# POCl₃ depletion in a low-pressure tube: the assumption of a uniform cross-section

The one-dimensional formula for source depletion with axial back-diffusion assumes that the source concentration is uniform over each cross-section of the tube. Dropping this assumption raises the fraction of the source that reaches the outlet. The first correction is of second order in the ratio of tube radius to zone length. For the model POCl₃ tube at 100 mbar defined below, whose parameters are assumed, it raises the outlet concentration by 1.9 % of its value.

## Model and conventions

A carrier gas flows through a straight, empty tube of radius $R$. The flow is steady, laminar and fully developed, with mean velocity $u$ and Poiseuille profile $2u(1-r^2/R^2)$. Temperature and pressure are uniform. The source is dilute, so its removal leaves the flow unchanged. It has a constant diffusivity $D_g$ and does not react in the gas.

In the zone $0<z<L$ the wall takes up the source with a flux $k_s c$ per unit area, where $c$ is the concentration next to the wall and $k_s$ is a velocity. Outside the zone the tube continues in both directions with an inert wall. The concentration tends to $c_{\rm feed}$ far upstream and to a finite value $c_{\rm out}$ far downstream. We want the transmitted fraction $\eta=c_{\rm out}/c_{\rm feed}$.

The wall area per unit volume is $2/R$, so the uptake constant per unit time is $k=2k_s/R$. The dimensionless groups are

$$\mathrm{Pe}=\frac{uL}{D_g},\qquad \mathrm{Da}=\frac{kL}{u},\qquad \varepsilon=\frac RL,\qquad \Lambda=\frac{kR^2}{D_g}=\varepsilon^2\,\mathrm{Pe}\,\mathrm{Da}.$$

The group $\Lambda$ is the radial diffusion time $R^2/D_g$ divided by the uptake time $1/k$.

Put $x=z/L$, $\rho=r/R$, $C=c/c_{\rm feed}$ and $w=2(1-\rho^2)$. Let $\chi(x)$ be 1 inside the zone and 0 outside. The convection–diffusion equation and the wall condition become

$$\frac1\rho\,\partial_\rho(\rho\,\partial_\rho C)=\varepsilon^2\left(\mathrm{Pe}\,w\,\partial_xC-\partial_x^2C\right),\tag{1}$$

$$-\partial_\rho C=\tfrac12\,\varepsilon^2\,\mathrm{Pe}\,\mathrm{Da}\,\chi\,C\quad\text{at }\rho=1.\tag{2}$$

## Where the assumption enters

Write $\langle\,\cdot\,\rangle=2\int_0^1(\,\cdot\,)\,\rho\,d\rho$ for the area average, so that $\langle w\rangle=1$, and use a prime for $d/dx$. Three different concentrations appear when (1) is averaged. Axial diffusion acts on the area mean $\theta=\langle C\rangle$. Convection carries the flow-weighted mean $\langle wC\rangle$. Uptake responds to the wall value $C(1,x)$. Define the two differences

$$A=\langle wC\rangle-\theta,\qquad B=C(1,x)-\theta .$$

Averaging (1) and inserting (2) gives a balance for the total axial flux $J$, measured in units of the feed flux:

$$J=\theta+A-\frac{\theta'}{\mathrm{Pe}},\qquad J'=-\mathrm{Da}\,\chi\,(\theta+B).\tag{3}$$

No approximation has been made in passing from (1) and (2) to (3). The flux is constant wherever the wall is inert, so $J=1$ upstream of the zone and $J=\eta$ downstream of it.

**The assumption of a uniform cross-section is the step $A=B=0$.** It enters twice, once in the convective flux and once in the uptake rate. With the subscript 0 marking this approximation, (3) reduces to

$$\frac{\theta_0''}{\mathrm{Pe}}-\theta_0'-\mathrm{Da}\,\chi\,\theta_0=0.\tag{4}$$

Both $\theta_0$ and the flux are continuous at the ends of the zone. Upstream the flux is 1, which gives $\theta_0(0)-\theta_0'(0)/\mathrm{Pe}=1$. Downstream the solutions of (4) are a constant and $e^{\mathrm{Pe}\,x}$. Boundedness excludes the second, so $\theta_0'(1)=0$. These are the Danckwerts boundary conditions.

Inside the zone the solutions are $e^{\mathrm{Pe}(1\pm a)x/2}$. With

$$a=\sqrt{1+\frac{4\,\mathrm{Da}}{\mathrm{Pe}}},\qquad s=\frac{a\,\mathrm{Pe}}2,\qquad M=(1+a^2)\sinh s+2a\cosh s,$$

the combination that meets both conditions, and its slope, are

$$\begin{aligned}\theta_0&=\frac{2e^{\mathrm{Pe}\,x/2}}{M}\left[a\cosh\big(s(1-x)\big)+\sinh\big(s(1-x)\big)\right],\\ \theta_0'&=-\frac{4\,\mathrm{Da}\,e^{\mathrm{Pe}\,x/2}}{M}\,\sinh\big(s(1-x)\big).\end{aligned}\tag{5}$$

Setting $x=1$ gives the depletion formula

$$\eta_0=\frac{2a\,e^{\mathrm{Pe}/2}}{M}=\frac{4a\,e^{\mathrm{Pe}/2}}{(1+a)^2e^{a\mathrm{Pe}/2}-(1-a)^2e^{-a\mathrm{Pe}/2}}.\tag{6}$$

For $\mathrm{Pe}\to0$ at fixed $\mathrm{Da}$, we have $s\to0$ and $as\to2\,\mathrm{Da}$, so $\eta_0\to1/(1+\mathrm{Da})$, the well-mixed limit. For $\mathrm{Pe}\to\infty$, we have $a\to1$ and $\mathrm{Pe}(1-a)/2\to-\mathrm{Da}$, so $\eta_0\to e^{-\mathrm{Da}}$, the plug-flow limit.

## The radial profile

To find $A$ and $B$, take $\varepsilon$ small at fixed $\mathrm{Pe}$ and $\mathrm{Da}$. At order $\varepsilon^0$, (1) and (2) make $C$ independent of $\rho$, so the assumption is the leading term of this expansion. For the next term write $C=\theta(x)+\varepsilon^2\phi(\rho,x)$ with $\langle\phi\rangle=0$. On the right sides of (1) and (2), $C$ may then be replaced by $\theta_0$. Eliminating $\theta_0''$ with (4) leaves

$$\frac1\rho\,\partial_\rho(\rho\,\partial_\rho\phi)=\mathrm{Pe}\left[(1-2\rho^2)\,\theta_0'-\mathrm{Da}\,\chi\,\theta_0\right].$$

Two integrations, with regularity on the axis and zero mean, give

$$\phi=\mathrm{Pe}\left[\theta_0'\,f(\rho)-\mathrm{Da}\,\chi\,\theta_0\,g(\rho)\right],\qquad f=\frac{\rho^2}4-\frac{\rho^4}8-\frac1{12},\qquad g=\frac{\rho^2}4-\frac18.\tag{7}$$

At the wall $df/d\rho=0$ and $dg/d\rho=1/2$, so (2) is satisfied. The part containing $f$ comes from shear acting on the axial gradient. The part containing $g$ is the radial gradient that drives the source to the wall.

The required moments are $\langle wf\rangle=-1/48$, $\langle wg\rangle=-1/24$, $f(1)=1/24$ and $g(1)=1/8$. Therefore

$$A=\varepsilon^2\mathrm{Pe}\left(-\frac{\theta_0'}{48}+\frac{\mathrm{Da}\,\chi\,\theta_0}{24}\right),\qquad B=\varepsilon^2\mathrm{Pe}\left(\frac{\theta_0'}{24}-\frac{\mathrm{Da}\,\chi\,\theta_0}{8}\right).\tag{8}$$

Equation (5) and $a\ge1$ imply $|\theta_0'|\le\mathrm{Da}\,\theta_0$ inside the zone. The relative variation of concentration across the tube is therefore of order $\Lambda$.

The profile (7) jumps at $x=0$ and $x=1$ because $\chi$ does. Within a distance of order $\varepsilon$ of these planes, the term $\varepsilon^2\partial_x^2C$ in (1) is as large as the radial term and smooths the jump. In these end layers $A$ and $B$ depart from (8) by amounts of order $\varepsilon^2$. The layers thus contribute at order $\varepsilon^3$ to an integral over $x$.

## From the profile to the outlet

The change in $\eta$ can be found without solving for the corrected axial profile. Introduce the mirror image $\psi(x)=\theta_0(1-x)$, with $\theta_0$ taken along the whole tube. Since $\chi$ is symmetric about the middle of the zone, (4) gives

$$\frac{\psi''}{\mathrm{Pe}}+\psi'=\mathrm{Da}\,\chi\,\psi .$$

For $x<0$ the function $\psi$ equals the constant $\eta_0$. Far downstream it tends to 1 with vanishing slope. Combining its equation with (3), the terms in $\theta$ and $\theta'$ cancel:

$$\frac{d}{dx}\left(\psi J+\frac{\psi'\theta}{\mathrm{Pe}}\right)=\psi'A-\mathrm{Da}\,\chi\,\psi B .$$

The bracket equals $\eta_0$ far upstream and $\eta$ far downstream. Integration along the tube yields

$$\eta-\eta_0=\int_{-\infty}^{\infty}\psi'A\,dx-\mathrm{Da}\int_0^1\psi B\,dx.\tag{9}$$

Now insert (8). The upstream section contributes nothing because $\psi'=0$ there. The downstream section contributes nothing at order $\varepsilon^2$ because $\theta_0'$ and $\chi$ both vanish there. What remains is

$$\eta-\eta_0=\varepsilon^2\mathrm{Pe}\left(\frac{I_1}{48}+\frac{\mathrm{Da}\,I_2}{12}+\frac{\mathrm{Da}^2I_3}{8}\right)+O(\varepsilon^3),\tag{10}$$

$$I_1=-\int_0^1\psi'\theta_0'\,dx,\qquad I_2=\int_0^1\psi'\theta_0\,dx=-\int_0^1\psi\,\theta_0'\,dx,\qquad I_3=\int_0^1\psi\,\theta_0\,dx.$$

The two forms of $I_2$ are related by the substitution $x\to1-x$. Each term of (10) traces back to a part of (8):

- **Shear dispersion ($I_1$).** The gradient term in $A$ adds to the diffusive flux in (3). It replaces $D_g$ by the Taylor–Aris coefficient $D_g+u^2R^2/(48D_g)$.
- **Coupling of shear and uptake ($I_2$).** Uptake depletes the slow gas near the wall, so convection carries more than $\theta$. Shear also brings richer gas forward along the axis, which leaves the wall value below the mean. Each effect supplies half of this term.
- **Radial diffusion resistance ($I_3$).** The gradient that feeds the wall lowers the wall concentration by the fraction $\Lambda/8$.

Inside the zone $\theta_0$ is positive and decreasing, and $\psi$ is positive and increasing. All three integrals are therefore positive, and at this order (6) overestimates the depletion.

## The correction in closed form

In each integrand the exponential factors from (5) combine to the constant $e^{\mathrm{Pe}/2}$. The products of hyperbolic functions integrate, with $\sigma=(\sinh s)/s$, to

$$\begin{aligned}\frac{I_1}{\eta_0}&=\frac{4\,\mathrm{Da}^2(\cosh s-\sigma)}{aM},\\ \frac{I_2}{\eta_0}&=\frac{2\,\mathrm{Da}\,(a\sinh s+\cosh s-\sigma)}{aM},\\ \frac{I_3}{\eta_0}&=\frac{(a^2+1)\cosh s+2a\sinh s+(a^2-1)\sigma}{aM}.\end{aligned}$$

Summing them as in (10) gives $\eta=\eta_0(1+\delta)+O(\varepsilon^3)$, where

$$\delta=\Lambda\,\mathrm{Da}\,G,\qquad G=\frac{3(a^2+3)+\left[10a+3(a^2-3)/s\right]\tanh s}{24a\left[2a+(1+a^2)\tanh s\right]}.\tag{11}$$

The factor $G$ tends to $1/[8(1+\mathrm{Da})]$ as $\mathrm{Pe}\to0$ and to $11/48$ as $\mathrm{Pe}\to\infty$. To first order, the correction thus amounts to replacing $k$ by $k(1-\Lambda/8)$ in the well-mixed limit and by $k(1-11\Lambda/48)$ in the plug-flow limit.

The Péclet number $\mathrm{Pe}$ carries $G$ from one limit to the other, as the plot of (11) shows for fixed $\mathrm{Da}=$ 0.286, 1.14 and 2.29. Each curve rises from its own well-mixed value $1/[8(1+\mathrm{Da})]$ toward the common plug-flow value $11/48$. The model tube defined below, with $\mathrm{Pe}=$ 8.73 and $\mathrm{Da}=$ 1.14, lies in the crossover, where neither limit gives $G$ accurately.

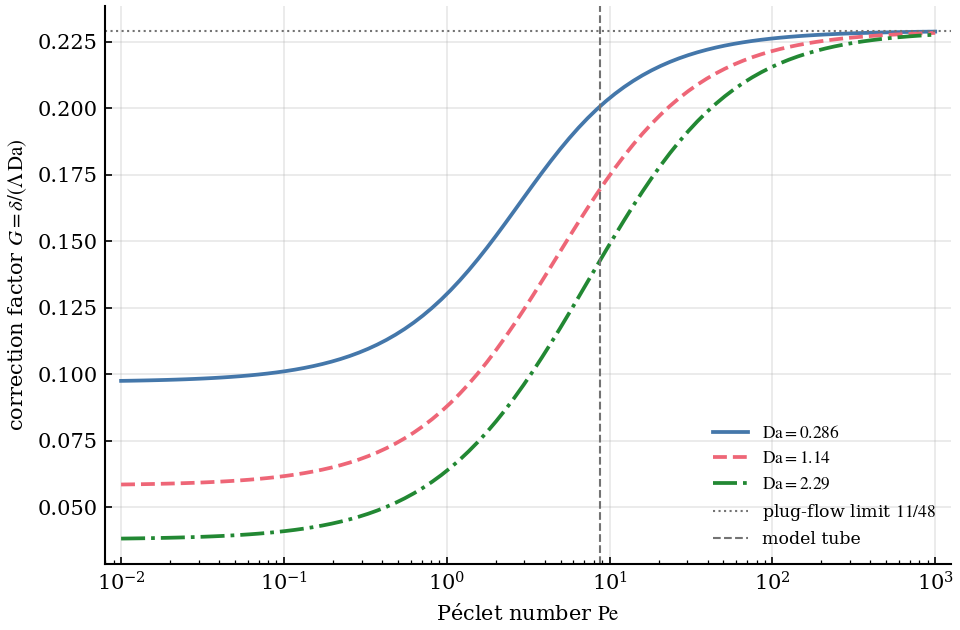

The equivalent change of $k$ at any $\mathrm{Pe}$ follows from (9). A small change $\Delta\mathrm{Da}$ in the one-dimensional model corresponds to $A=0$ and $B=\theta_0\,\Delta\mathrm{Da}/\mathrm{Da}$, so $\partial\eta_0/\partial\mathrm{Da}=-I_3$. Fitting (6) to the outlet concentration of the tube therefore returns an apparent constant $k_{\rm app}$ that is too small:

$$\frac{k_{\rm app}-k}{k}=-\frac{\eta_0\,\delta}{\mathrm{Da}\,I_3}.\tag{12}$$

## Size for POCl₃ at 100 mbar

Take a model tube at $p=$ 100 mbar with the assumed parameters below. The diffusivity and the uptake velocity are model values standing in for POCl₃ in its carrier, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Temperature $T$ | 1100 K |
| Radius $R$ | 10 cm |
| Zone length $L$ | 100 cm |
| Total molar flow $\dot n$ | 0.0003 mol/s |
| Diffusivity $D_g$ at this $p$ and $T$ | 10 cm²/s |
| Uptake velocity $k_s$ | 0.05 cm/s |

The ideal gas law, with gas constant $R_g$, gives $u=\dot nR_gT/(\pi R^2p)=$ 0.873 cm/s. The uptake constant is $k=$ 0.010 s⁻¹. Hence $\mathrm{Pe}=$ 8.73, $\mathrm{Da}=$ 1.14, $\varepsilon=$ 0.10 and $\Lambda=$ 0.10.

Equation (6) gives $\eta_0=$ 0.355, between the plug-flow value 0.318 and the well-mixed value 0.466. By (8), the wall concentration in the middle of the zone lies 1.6 % below the area mean. Equation (11) gives $G=$ 0.170, and the correction divides as follows.

| Term of (10) | Contribution to $\delta$ (%) |
|---|---|
| Shear dispersion | 0.13 |
| Coupling of shear and uptake | 0.63 |
| Radial diffusion resistance | 1.18 |
| Total | 1.94 |

The corrected transmitted fraction is $\eta=$ 0.362. Radial diffusion resistance supplies more than half of the correction and shear dispersion less than a tenth. Putting the Taylor–Aris coefficient into (6) and changing nothing else would therefore miss most of it.

Axial back-diffusion raises $\eta_0$ above the plug-flow value by 12 %, which is 5.9 times the radial correction. By (12), a value of $k$ inferred from the outlet with (6) would be low by 2.1 %.

The result can be checked without expanding in $\varepsilon$. Write $C$ as a quadratic in $\rho^2$ with coefficients that depend on $x$, and project (1) and (2) onto the same three polynomials (the Galerkin method). Add inert sections of length $L/4$ on both sides, with the feed flux prescribed at the entry and zero axial gradient at the exit. Integrating the three coupled equations gives $\eta/\eta_0-1=$ 1.91 %, which differs from (11) by less than a tenth of $\delta$.

## Dependence on pressure

Hold the molar flow, temperature, geometry and $k_s$ fixed, and take $D_g\propto1/p$ from the kinetic theory of dilute gases. Because $u\propto1/p$ as well, $\mathrm{Pe}$ does not change with pressure. Both $\mathrm{Da}$ and $\Lambda$ are proportional to $p$, so $\delta\propto p^2G$.

| $p$ (mbar) | $\mathrm{Da}$ | $\Lambda$ | $\eta_0$ | $\delta$ (%) |
|---|---|---|---|---|
| 25 | 0.286 | 0.025 | 0.757 | 0.14 |
| 50 | 0.572 | 0.050 | 0.581 | 0.54 |
| 100 | 1.14 | 0.10 | 0.355 | 1.9 |
| 200 | 2.29 | 0.20 | 0.147 | 6.5 |

Across these pressures, lowering $p$ reduces both the depletion and the error made by treating the cross-section as uniform.

## Range of validity

Equation (11) is the leading term for small $\varepsilon$ at fixed $\mathrm{Pe}$ and $\mathrm{Da}$, and its use requires $\varepsilon\ll1$, $\varepsilon^2\mathrm{Pe}\ll1$, $\Lambda\ll1$ and $\delta\ll1$. Here $\varepsilon^2\mathrm{Pe}$, the coefficient of the convective term in (1), is the radial diffusion time $R^2/D_g$ divided by the residence time $L/u$. The result rests on continuum transport of a dilute source in steady Poiseuille flow at uniform temperature and pressure. It also rests on first-order uptake at the wall of an empty circular tube, with inert sections on both sides of the zone.